# An ion pair with induced dipoles: the energy that forgot its self-energy

Two polarisable ions at distance $r$ polarise each other. This tutorial derives their dipole moment and energy, beginning with a faulty energy, and finds the distance at which both diverge.

## Model and conventions

A cation of charge $+e$ sits at $z=0$ and an anion of charge $-e$ at $z=r$. Each carries a point dipole with linear response. With $k=1/(4\pi\varepsilon_0)$ and polarisability volumes $\alpha_1$ (cation) and $\alpha_2$ (anion), a local field $E$ induces the dipole $\mu_i=\alpha_iE/k$. Positive $\mu_i$ points along $+z$, from cation to anion.

Energies are electrostatic and count from separated, unpolarised ions. A short-range repulsion that depends on $r$ alone would add the same term to the faulty and the correct energy, so it is left out.

**Numbers for CsI.** The model system is an isolated pair held at the nearest-neighbour distance of the CsCl-type crystal.

- The compiled lattice constant $a=$ 4.567 Å (listed by Wikipedia) gives $r=\sqrt3\,a/2=$ 3.96 Å.
- The compiled high-frequency dielectric constant $\varepsilon_\infty=$ 3.02 (listed by Nardelli 1994) gives the sum of the polarisabilities through the Clausius–Mossotti relation, for point dipoles on cubic sites with one formula unit per volume $a^3$:

$$\alpha_1+\alpha_2=\frac{3a^3}{4\pi}\,\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2}$$

The sum is 9.15 Å³. An assumed cation share of 0.3 splits it into $\alpha_1=$ 2.75 Å³ and $\alpha_2=$ 6.41 Å³. The pair is assumed to keep these crystal polarisabilities. The results below therefore belong to this model pair.

## The attempt (wrong)

**This attempt ends in a wrong energy.** Its first step, the dipoles, is sound.

Each ion feels the field $E_0=ke/r^2$ of the other's charge, along $+z$ at both sites. It also feels the axial field $2k\mu/r^3$ of the other's dipole. Hence

$$\mu_1=\alpha_1\left(\frac{e}{r^2}+\frac{2\mu_2}{r^3}\right),\qquad
\mu_2=\alpha_2\left(\frac{e}{r^2}+\frac{2\mu_1}{r^3}\right)$$

With the abbreviations

$$D=r^6-4\alpha_1\alpha_2,\qquad N=r^3(\alpha_1+\alpha_2)+4\alpha_1\alpha_2$$

the solution for $D\neq0$ is

$$\mu_1=\frac{e\,r\,\alpha_1(r^3+2\alpha_2)}{D},\qquad
\mu_2=\frac{e\,r\,\alpha_2(r^3+2\alpha_1)}{D}$$

The attempt now adds up the interactions of the dipoles with the charges and with each other:

$$U_\text{wrong}=-(\mu_1+\mu_2)E_0-\frac{2k\mu_1\mu_2}{r^3}\qquad\text{(wrong)}$$

Inserting the dipoles gives

$$U_\text{wrong}=-\frac{ke^2}{r}\left[\frac{N}{D}+\frac{2\alpha_1\alpha_2(r^3+2\alpha_1)(r^3+2\alpha_2)}{D^2}\right]\qquad\text{(wrong)}$$

For the model pair this wrong induction energy is −0.662 eV.

## The symptom: slope and force disagree

Move the anion slowly, so that the dipoles stay relaxed. The work done against the electrostatic force must then equal the change in energy. The force can be found without any energy expression: the anion's charge feels the field of the cation, and its dipole feels the gradient of that field. The attraction is

$$F=\frac{ke^2}{r^2}+\frac{2ke(\mu_1+\mu_2)}{r^3}+\frac{6k\mu_1\mu_2}{r^4}$$

For the model pair, compare this force with the slope of the total energy $-ke^2/r+U_\text{wrong}$:

| Quantity | Value (eV/Å) |
|---|---|
| Attraction from the fields, $F$ | 1.27 |
| Slope of the wrong total energy | 1.71 |

The two differ, so the energy is wrong. In a molecular dynamics run, forces $F$ combined with this energy would violate energy conservation.

## The faulty line

The fault is the line that adds up the interactions. It counts what the dipoles gain in the fields and leaves out what it costs to create them.

Linear response means that a dipole $\mu$ is held against an internal restoring field $k\mu/\alpha$. Building it up from zero costs

$$\int_0^{\mu}\frac{k\mu'}{\alpha}\,d\mu'=\frac{k\mu^2}{2\alpha}$$

This is the self-energy, and each ion contributes one such term.

The omission also shows in the derivative of the faulty expression with respect to $\mu_1$ at fixed $r$ and $\mu_2$. It equals $-(E_0+2k\mu_2/r^3)$, minus the local field. This is nonzero at the relaxed dipoles, so they are no stationary point of the faulty energy.

## The mended derivation

With both self-energies the induction energy, as a function of free dipoles, is

$$U_\text{ind}=-(\mu_1+\mu_2)E_0-\frac{2k\mu_1\mu_2}{r^3}+\frac{k\mu_1^2}{2\alpha_1}+\frac{k\mu_2^2}{2\alpha_2}$$

**Step 1: stationarity.** Setting both derivatives to zero gives

$$\frac{k\mu_1}{\alpha_1}=E_0+\frac{2k\mu_2}{r^3},\qquad
\frac{k\mu_2}{\alpha_2}=E_0+\frac{2k\mu_1}{r^3}$$

These are the field equations of the attempt, so its dipoles stand.

**Step 2: energy.** Multiply the first equation by $\mu_1/2$, the second by $\mu_2/2$, and add:

$$\frac{k\mu_1^2}{2\alpha_1}+\frac{k\mu_2^2}{2\alpha_2}=\frac12(\mu_1+\mu_2)E_0+\frac{2k\mu_1\mu_2}{r^3}$$

The dipole–dipole term cancels in $U_\text{ind}$, and half of the charge–dipole term remains:

$$U_\text{ind}=-\frac12(\mu_1+\mu_2)E_0=-\frac{ke^2}{2r}\,\frac{N}{D}$$

The slope of $-ke^2/r+U_\text{ind}$ now equals $F$, which removes the symptom.

**Step 3: dipole moment.** The charges contribute $er$, pointing from anion to cation. The induced dipoles point the other way. Counted from anion to cation, the Rittner dipole moment in its self-consistent form is

$$p=er-\mu_1-\mu_2=er\left[1-\frac{r^3(\alpha_1+\alpha_2)+4\alpha_1\alpha_2}{r^6-4\alpha_1\alpha_2}\right]$$

For the model pair $p=$ 3.29 e Å, or 15.8 D, against 19.0 D for the same charges without polarisation.

**Step 4: stability.** The second derivatives of $U_\text{ind}$ form the matrix

$$k\begin{pmatrix}1/\alpha_1&-2/r^3\\-2/r^3&1/\alpha_2\end{pmatrix}$$

Its diagonal entries are positive. Its determinant, $k^2\left[1/(\alpha_1\alpha_2)-4/r^6\right]$, is positive when

$$r>r_c=(4\alpha_1\alpha_2)^{1/6}$$

In that range the relaxed dipoles minimise the energy. As $r$ falls to $r_c$, $D$ goes to zero from above: $\mu_1$ and $\mu_2$ grow without limit, while $p$ and $U_\text{ind}$ go to $-\infty$. This is the polarisation catastrophe. Below $r_c$ the stationary point is a saddle, and the energy has no lower bound in the dipoles.

The model pair has $r_c=$ 2.03 Å, which lies below its distance of 3.96 Å. Its dipoles are therefore stable.

## The size of the error

The wrong energy is too low by the sum of the two self-energies. For the model CsI pair:

| Quantity | Value |
|---|---|
| Correct induction energy | −0.308 eV |
| Wrong induction energy | −0.662 eV |
| Error, wrong minus correct | −0.354 eV |
| Error relative to the correct total energy $-ke^2/r+U_\text{ind}$ | 8.96 % |
| Ratio of wrong to correct induction energy | 2.15 |

The ratio has the closed form

$$\frac{U_\text{wrong}}{U_\text{ind}}=2+\frac{4\alpha_1\alpha_2(r^3+2\alpha_1)(r^3+2\alpha_2)}{N\,D}$$

For $r>r_c$ every factor in the second term is positive, so the slip more than doubles the induction energy. The ratio tends to 2 at large $r$ and diverges at $r_c$, because the wrong energy contains $1/D^2$ where the correct one contains $1/D$.

The ratio $U_\text{wrong}/U_\text{ind}$ is plotted against the distance $r$, with the polarisabilities held at $\alpha_1=$ 2.75 Å³ and $\alpha_2=$ 6.41 Å³. At the distance of the model pair it is 2.15, already close to its limit of 2, while at shorter distances it climbs steeply towards the divergence at $r_c=$ 2.03 Å, just outside the plotted range.

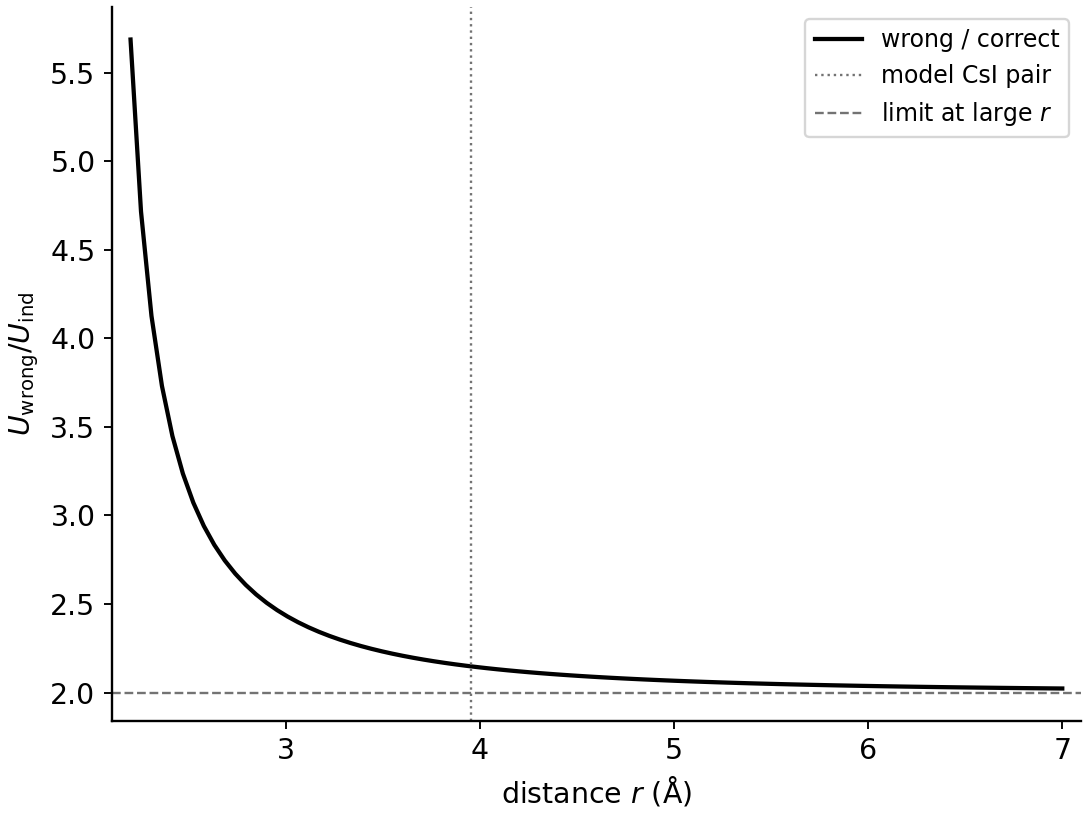

For an implementation of this pair model, two checks follow. The induction energy at relaxed dipoles must equal $-\tfrac12(\mu_1+\mu_2)E_0$, with $E_0$ the field of the charges alone, and the slope of the total energy must reproduce $F$.